\section{Meniscus height under a wide Czochralski crystal}

\subsection*{Problem}

A cylindrical silicon body of diameter $2R=200\,\mathrm{mm}$ is pulled from a melt whose surface tension is lowered by dissolved oxygen. The melt is modelled with these assumed parameters:
\begin{itemize}
\item surface tension without oxygen $\gamma_c=0.80\,\mathrm{N\,m^{-1}}$, and with oxygen $\gamma_o=0.72\,\mathrm{N\,m^{-1}}$;
\item density $\rho_l=2500\,\mathrm{kg\,m^{-3}}$, the same in both cases;
\item growth angle $\alpha_0=11^\circ$, the same in both cases.
\end{itemize}
Take $g=9.81\,\mathrm{m\,s^{-2}}$.

\begin{enumerate}
\item How high does the interface stand above the free melt level, without and with oxygen?
\item Oxygen enters, but the controller holds the interface at its oxygen-free height. How does the radius change with grown length?
\end{enumerate}

\subsection*{Premises and conventions}

The meniscus is static, its surface tension is uniform, and the gas density is set to zero. The interface is flat and ends at the contact line. The crystal is wide, $R\gg a$ with $a$ defined below, so the curvature around the crystal axis is dropped.

Height $z$ is measured from the free melt level. The angle $\alpha$ is measured from the vertical at the contact line, positive when the meniscus spreads outward on the way down.

\subsection*{Derivation}

Follow the meniscus from the distant free surface up to the crystal. Let $s$ be arc length and $\varphi$ the inclination to the horizontal, so $dz/ds=\sin\varphi$. At height $z$ the melt pressure lies $\rho_l g z$ below the gas pressure, and the Young--Laplace law gives
\begin{equation}
\gamma\,\frac{d\varphi}{ds}=\rho_l g z .
\end{equation}
Multiplying by $dz=\sin\varphi\,ds$ gives $\gamma\sin\varphi\,d\varphi=\rho_l g z\,dz$. The free surface has $z=0$, $\varphi=0$; the contact line has $z=h$, $\varphi=\pi/2-\alpha$. Integrating between them,
\begin{equation}
\gamma(1-\sin\alpha)=\tfrac12\rho_l g h^2 .
\end{equation}
The melt is raised, so the positive root applies:
\begin{equation}
h=a\sqrt{1-\sin\alpha},\qquad a^2=\frac{2\gamma}{\rho_l g}.
\end{equation}

The growth angle is the angle between the meniscus and the newly grown side wall. If that wall leans outward by $\psi$ on the way down, then $\alpha-\psi=\alpha_0$. A cylinder has $\psi=0$, hence $\alpha=\alpha_0$.

\subsection*{Solution 1: interface height}

With oxygen,
\begin{equation}
a_o=\sqrt{\frac{2(0.72\,\mathrm{N\,m^{-1}})}{(2500\,\mathrm{kg\,m^{-3}})(9.81\,\mathrm{m\,s^{-2}})}}=7.66\,\mathrm{mm},
\end{equation}
\begin{equation}
h_o=(7.66\,\mathrm{mm})\sqrt{1-\sin 11^\circ}=6.89\,\mathrm{mm}.
\end{equation}
Without oxygen, $a_c=8.08\,\mathrm{mm}$ and $h_c=7.27\,\mathrm{mm}$. The larger ratio $a_c/R$ is 0.0808. To keep the body cylindrical, the interface must come down by $h_c-h_o=0.373\,\mathrm{mm}$.

\subsection*{Solution 2: height held at $h_c$}

The height formula, solved for the new meniscus angle, gives
\begin{equation}
\sin\alpha=1-\frac{h_c^2}{a_o^2}
=1-\frac{(7.27\,\mathrm{mm})^2}{(7.66\,\mathrm{mm})^2},
\qquad \alpha=5.79^\circ .
\end{equation}
The side wall therefore leans by $\psi=\alpha-\alpha_0=-5.21^\circ$. For grown axial length $\ell$,
\begin{equation}
\frac{dR}{d\ell}=\tan\psi=-0.0912\,\mathrm{mm\ per\ mm}.
\end{equation}
The negative sign means that the model crystal narrows. Lowering the interface to $h_o$ restores $\alpha=\alpha_0$ and stops the narrowing.

The radius change per grown length, $dR/d\ell$, is plotted against the interface height $h$ for $\gamma_c=0.80\,\mathrm{N\,m^{-1}}$ and $\gamma_o=0.72\,\mathrm{N\,m^{-1}}$, with $\rho_l=2500\,\mathrm{kg\,m^{-3}}$ and $\alpha_0=11^\circ$ held fixed. Each curve falls with height and crosses zero at its own cylinder height, $h_c$ without oxygen and $h_o$ with it. At $h_c$ the curve with oxygen is already below zero, at $-0.0912\,\mathrm{mm\ per\ mm}$.

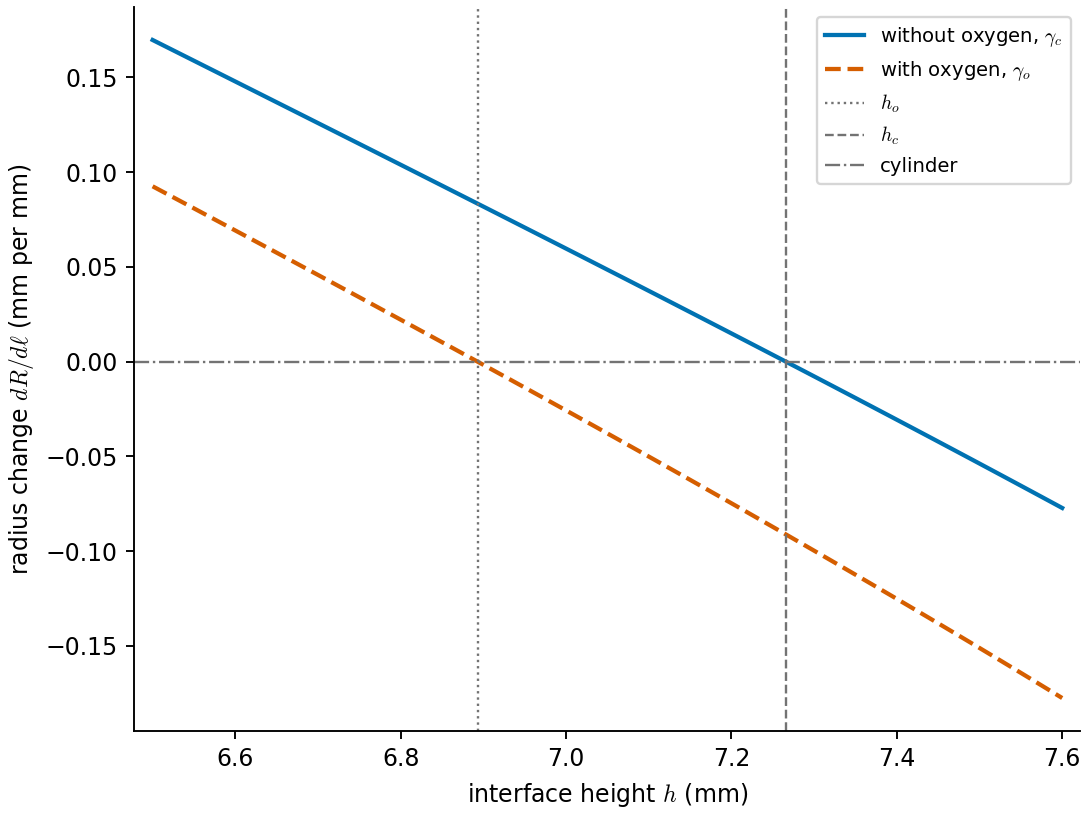

